# The axial beam of As₄ from a narrow tube

**Problem.** A reservoir of As₄ (molecular mass $m$ = 299.7 amu) at $T$ = 600 K and $p_0$ = 1 Pa feeds a vacuum through a straight tube at the same temperature, of radius $a$ = 0.25 mm and length $L$ = 100 mm. The gas is ideal, and its molecules leave the wall diffusely without sticking or dissociating. At number density $n$ the mean free path is $\lambda=1/(n\sigma)$, with an assumed, speed-independent effective cross-section $\sigma$ = 1 nm² that includes the partners' relative motion. For this model, find (a) the total flow, (b) the axial intensity (molecules per second and steradian) far from the exit, and (c) the pressure that doubles this intensity.

**Solution.**

**Student:** In the reservoir, $n_0=p_0/k_BT$ = 1.21 × 10²⁰ m⁻³, the mean speed is $\bar v=\sqrt{8k_BT/\pi m}$ = 206 m/s, and $\lambda_0$ = 8.28 mm. That is shorter than the tube. How can the flow be molecular?

**Lecturer:** Flights from wall to wall have the radius as their scale, and $\lambda_0/a$ = 33.1. We use Knudsen's law for $a\ll\lambda_0$ and $a\ll L$: diffusion with $D=2a\bar v/3$. Measure $z$ upstream from the exit and take $n(0)=0$, $n(L)=n_0$. Steady flow requires a constant gradient, so $n=n_0z/L$ and

$$\dot N=\pi a^2D\,\frac{n_0}{L}=\frac{2\pi a^3\bar v\,n_0}{3L}.$$

For (a), $\dot N$ = 8.13 × 10¹² s⁻¹.

**Student:** Along the axis I look straight into the reservoir. Why not use the orifice's cosine law, $I=n_0\bar v\,\pi a^2\cos\theta/4\pi$, at $\theta=0$?

**Lecturer:** Because axial molecules collide on the way. From depth $z$ they escape with probability $e^{-\tau}$, where

$$\tau(z)=\int_0^z\sigma n\,dz'=\frac{\sigma n_0z^2}{2L}.$$

**Student:** But $\tau(L)$ = 6.04, so the surviving fraction is just 0.0024. That kills the beam!

**Lecturer:** Collisions also scatter molecules into it. Per unit volume and time, $n\bar v/\lambda$ molecules are scattered, and we assume they emerge isotropically. A slice $dz$ then adds $(\bar va^2/4)\,n\,e^{-\tau}d\tau$, since $d\tau=dz/\lambda$. Lines parallel to the axis meet no wall, so reservoir and slices together give the intensity of an orifice,

$$I_0=\frac{\bar va^2}{4}\,n_{\rm eff},\qquad n_{\rm eff}=n_0e^{-\tau(L)}+\int_0^L n\,e^{-\tau}\frac{d\tau}{dz}\,dz.$$

On integrating by parts, the boundary term cancels the reservoir term:

$$n_{\rm eff}=\frac{n_0}{L}\int_0^Le^{-\tau}dz=\sqrt{\frac{\pi n_0}{2\sigma L}}\;\operatorname{erf}\sqrt{\frac{L}{2\lambda_0}}.$$

For an opaque tube, $L\gg\lambda_0$, the error function tends to 1; here it is 0.9995. Dropping it and eliminating $n_0/L$ with Knudsen's law gives, for $a\ll\lambda_0\ll L$,

$$\boxed{n_{\rm eff}=\sqrt{\frac{\pi n_0}{2\sigma L}},\qquad I_0=\frac18\sqrt{\frac{3\bar va\dot N}{\sigma}}}$$

For (b), $n_{\rm eff}$ = 4.35 × 10¹⁹ m⁻³ and $I_0$ = 1.40 × 10¹⁴ s⁻¹ sr⁻¹.

**Student:** Why a square root, when every density in the tube is proportional to the flow?

**Lecturer:** Because the visible depth shrinks. We have $\tau=1$ at $z_1=\sqrt{2L/\sigma n_0}$ = 40.7 mm, and $n_{\rm eff}=(\sqrt\pi/2)\,n(z_1)$. Quadrupling $n_0$ halves $z_1$, so the density there merely doubles.

**Student:** Then (c) takes four times the pressure, 4 Pa. Is the mean free path still longer than the radius?

**Lecturer:** Yes, $\lambda_0/a$ becomes 8.28. The intensity reaches 2.80 × 10¹⁴ s⁻¹ sr⁻¹ at a flow of 3.25 × 10¹³ s⁻¹: twice the axial beam costs four times the arsenic.

The axial intensity $I_0$ is plotted against the reservoir pressure for our tube, with $T$ = 600 K and $\sigma$ = 1 nm² held fixed. At low pressure the tube is transparent, and the full result with the error function follows the orifice law, $I_0=n_0\bar va^2/4$. Around $\lambda_0=L$, at 0.083 Pa, it begins to bend over to the square-root law of the opaque tube, which holds at both 1 Pa and 4 Pa.

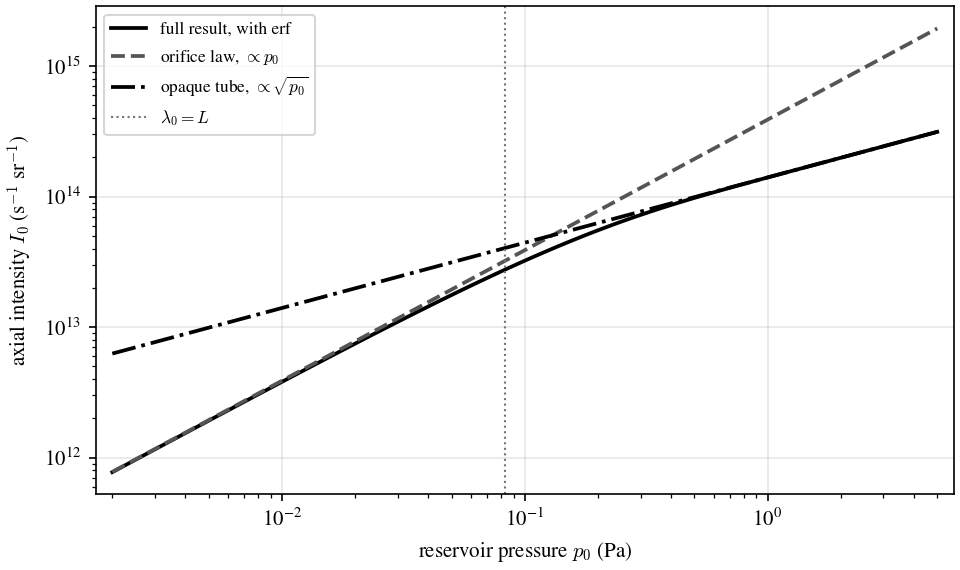

